SURFACE-DIFFUSION SUPPLY AND KNUDSEN GAS SUPPLY IN A ROUND HOLE

Conventions and premises for all problems

The hole is a straight circular cylinder of diameter d with its axis along z. It is so long that the contributions of its ends to the cross-section considered are dropped. Gas and wall share one uniform temperature T, and k is the Boltzmann constant. Molecules of mass m fly from wall to wall without colliding with each other, and they do not react. A molecule that strikes the wall adsorbs with probability s. Molecules that do not adsorb and molecules that desorb both leave diffusely (cosine law) with thermal speeds. The adsorbed layer is dilute, so s, the mean adsorption time τ and the surface diffusivity D_s do not depend on coverage. Currents count molecules per unit time, positive towards +z.

PROBLEM 1. Flux onto the wall

A gas of number density n has the mean speed v̄ = √(8kT/(πm)). Find the flux Φ onto a wall, and the intensity (molecules per unit time, per unit solid angle and per unit area normal to the flight direction) that a diffusely emitting wall sends out when it returns this flux.

Solution

The velocity component u normal to the wall has the Maxwell distribution √(m/(2πkT)) exp(−mu²/(2kT)). Molecules with u > 0 reach the wall, so

Φ = n ∫₀^∞ u √(m/(2πkT)) exp(−mu²/(2kT)) du = n √(kT/(2πm)) = n v̄/4.

Diffuse emission sends Φ cos Θ/π into unit solid angle per unit wall area, where Θ is the angle to the wall normal. The area normal to the flight direction is smaller than the wall area by the factor cos Θ. The intensity is therefore

Φ/π = n v̄/(4π),

the same in every outward direction. It stays constant along a collisionless flight.

PROBLEM 2. Gas current

Let the wall at height z emit the flux n(z) v̄/4 with a linear profile n(z) = n₀ + g z. Show that n(z) is the gas density, and find the gas current I_g through the cross-section z = 0.

Solution

Consider a point in the cross-section and a flight direction at angle θ to the +z axis with azimuth φ. Let ρ be the distance from the point back to the wall, measured within the cross-section. The molecule left the wall at

z' = −ρ cot θ,

so its intensity is (n₀ − gρ cot θ) v̄/(4π).

Density. Dividing the intensity by v̄ gives the density per unit solid angle, because the mean of 1/v over a thermal flux is 1/v̄. The part with g then contains ∫₀^π cot θ sin θ dθ = ∫₀^π cos θ dθ = 0. The gas density at z = 0 is n₀, and the same argument holds at every height. The flux arriving at the wall loses its g part by the same symmetry and equals n(z) v̄/4. The wall thus receives what it emits, and the linear profile is steady.

Current density. The flux along z carries a further factor cos θ. The n₀ part cancels between θ and π − θ, which leaves

j = −(g v̄/(4π)) ∫₀^{2π} ρ dφ ∫₀^π cos²θ dθ = −(g v̄/8) ∫₀^{2π} ρ dφ.

Average over the cross-section. Put R = d/2 and fix φ. Parallel chords at distance p from the centre have length L = 2√(R² − p²). Along one chord the integral of ρ is L²/2, hence

∫ρ dA = ∫₋R^R 2(R² − p²) dp = 8R³/3.

Integrating over φ multiplies this by 2π, and averaging divides it by πR². The mean of ∫ρ dφ is 16R/3. The mean current density is −(2/3) R v̄ g, so

I_g = −(πd²/4) D_K dn/dz, with D_K = d v̄/3.

D_K is the Knudsen diffusivity of the long round hole.

PROBLEM 3. Surface current

Find the number σ of adsorbed molecules per unit wall area for the profile of Problem 2, and the current I_s that they carry along the wall.

Solution

Adsorption, desorption and surface diffusion balance in the steady state:

s n v̄/4 − σ/τ + D_s d²σ/dz² = 0.

For linear n(z) the function

σ = s τ n v̄/4

is linear too. Its second derivative vanishes and the balance is satisfied. This is local equilibrium: at each height desorption equals adsorption, although molecules migrate along the wall. The wall returns (1 − s) n v̄/4 + σ/τ = n v̄/4, as Problem 2 requires.

The wall has the perimeter πd. Fick's law on the surface gives

I_s = −πd D_s dσ/dz = −(π/4) d s D_s τ v̄ dn/dz.

PROBLEM 4. The ratio

Find χ = I_s/I_g. Interpret it through the numbers of adsorbed and gaseous molecules, and give the diameter at which the two currents are equal.

Solution

Both currents are proportional to −dn/dz and have the same direction. Dividing them gives

χ = [(π/4) d s D_s τ v̄] / [(πd²/4)(d v̄/3)] = 3 s D_s τ/d².

For unit adsorption probability,

χ = 3 D_s τ/d².

The mean speed cancels: a faster gas diffuses faster, but it also fills the surface in the same proportion.

Per unit length the hole holds πdσ adsorbed and πd²n/4 gaseous molecules. Their ratio is

N = 4σ/(n d) = s v̄ τ/d, and χ = N D_s/D_K.

A small surface diffusivity can thus be offset by a large adsorbed population.

The currents are equal at the diameter

d_c = √(3 s D_s τ).

In narrower holes the surface current is the larger one. At fixed s, D_s and τ, halving d multiplies χ by 4. The surface carries the fraction χ/(1 + χ) of the total current.

PROBLEM 5. Temperature dependence

Adsorbed molecules hop at random on a square lattice of spacing a, one lattice direction lying along z. The total hop rate is ν_h exp(−E_diff/kT), and the desorption rate is ν_d exp(−E_des/kT). Find χ(T), its logarithmic slope, and the temperature T_c at which χ = 1.

Solution

Of the four equally likely hops, two change z by ±a and two leave z unchanged. Each hop adds a²/2 on average to the mean-square axial displacement, which equals 2D_s t after time t. Hence

D_s = (a² ν_h/4) exp(−E_diff/kT), τ = (1/ν_d) exp(E_des/kT).

Insertion into Problem 4 gives

χ = A exp[(E_des − E_diff)/kT], A = 3 s a² ν_h/(4 ν_d d²).

The slope is

d ln χ/d(1/T) = (E_des − E_diff)/k + d ln A/d(1/T).

The last term vanishes for temperature-independent s, a, d, ν_h and ν_d. Cooling then raises χ if E_des > E_diff: each hop becomes slower, but the molecule stays adsorbed longer by a larger factor.

For E_des > E_diff and A < 1, setting χ = 1 gives

T_c = (E_des − E_diff)/(k ln(1/A)).

PROBLEM 6. HF on silicon nitride in a channel hole

A channel hole of diameter 80 nm is modelled with a uniform silicon nitride wall at 250 K. The gas is HF alone, of molecular mass 20.006 amu. The following model parameters are assumed:

adsorption probability s = 1
desorption energy E_des = 0.40 eV
diffusion barrier E_diff = 0.15 eV
hop prefactor ν_h = 10¹³ s⁻¹
desorption prefactor ν_d = 10¹³ s⁻¹
site spacing a = 0.3 nm
local HF pressure P = 0.5 Pa
collision diameter of HF b = 0.3 nm

(a) Find χ and the surface share of the current.
(b) Confirm χ through the populations.
(c) Check dilution and collisionless flight.
(d) Find χ at 300 K and the temperature T_c.
(e) Find the effect on χ of a change of 0.05 eV in E_des − E_diff.

Solution

(a) The two surface quantities are

τ = 1.16 × 10⁻⁵ s,
D_s = 2.13 × 10⁻¹⁰ m²/s.

They give

χ = 3 s D_s τ/d² = 1.16.

The surface current exceeds the gas current in this model and carries 53.6 % of the total. The diameter of equal currents is d_c = 86.0 nm, wider than the hole.

(b) The mean speed is v̄ = 514 m/s and the Knudsen diffusivity is D_K = 1.37 × 10⁻⁵ m²/s. The diffusivity ratio is D_s/D_K = 1.55 × 10⁻⁵. The population ratio is N = s v̄ τ/d = 7.44 × 10⁴. Their product is 1.16, in agreement with (a).

(c) The gas density is P/(kT), so σ = s τ P v̄/(4kT) = 2.16 × 10¹⁷ m⁻². With one site per area a², the occupied fraction is σa² = 1.94 %, below 1/20. The layer is dilute.

For hard spheres the mean free path is

λ = kT/(√2 π b² P) = 17.3 mm.

The ratio λ/d is 2.16 × 10⁵, which supports the premise of flight from wall to wall.

(d) With the same energies and prefactors:

T = 250 K: χ = 1.16
T = 300 K: χ = 0.167

Cooling from the higher to the lower temperature multiplies χ by 6.92. The currents are equal at T_c = 253 K, between the two temperatures. Above T_c the gas supplies more than the surface, and below T_c the surface supplies more.

(e) At 250 K an increase of 0.05 eV in E_des − E_diff multiplies χ by exp(0.05 eV/kT) = 10.2, and an equal decrease divides it by this factor. The decrease gives χ = 0.113, so the gas current becomes the larger one. Which supply prevails in this hole therefore depends on the assumed energy difference.

How far does the temperature of equal currents shift when the energy difference changes? The plot shows χ(T) for E_des − E_diff = 0.20, 0.25 and 0.30 eV, with d = 80 nm and s, a, ν_h and ν_d held at the values above. Each curve falls on warming, and the crossing with χ = 1 moves from 203 K for the smallest difference to 304 K for the largest.

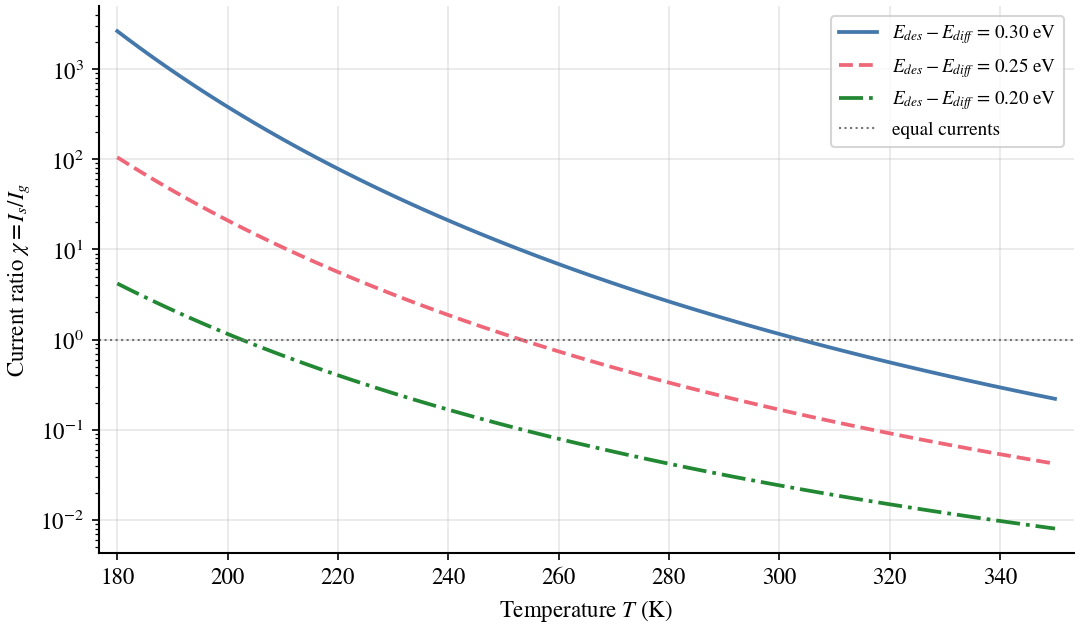

Result: for dilute adsorbed molecules in local equilibrium with a collisionless gas in a long round hole, I_s/I_g = 3 s D_s τ/d². With temperature-independent prefactors this ratio varies as exp[(E_des − E_diff)/kT].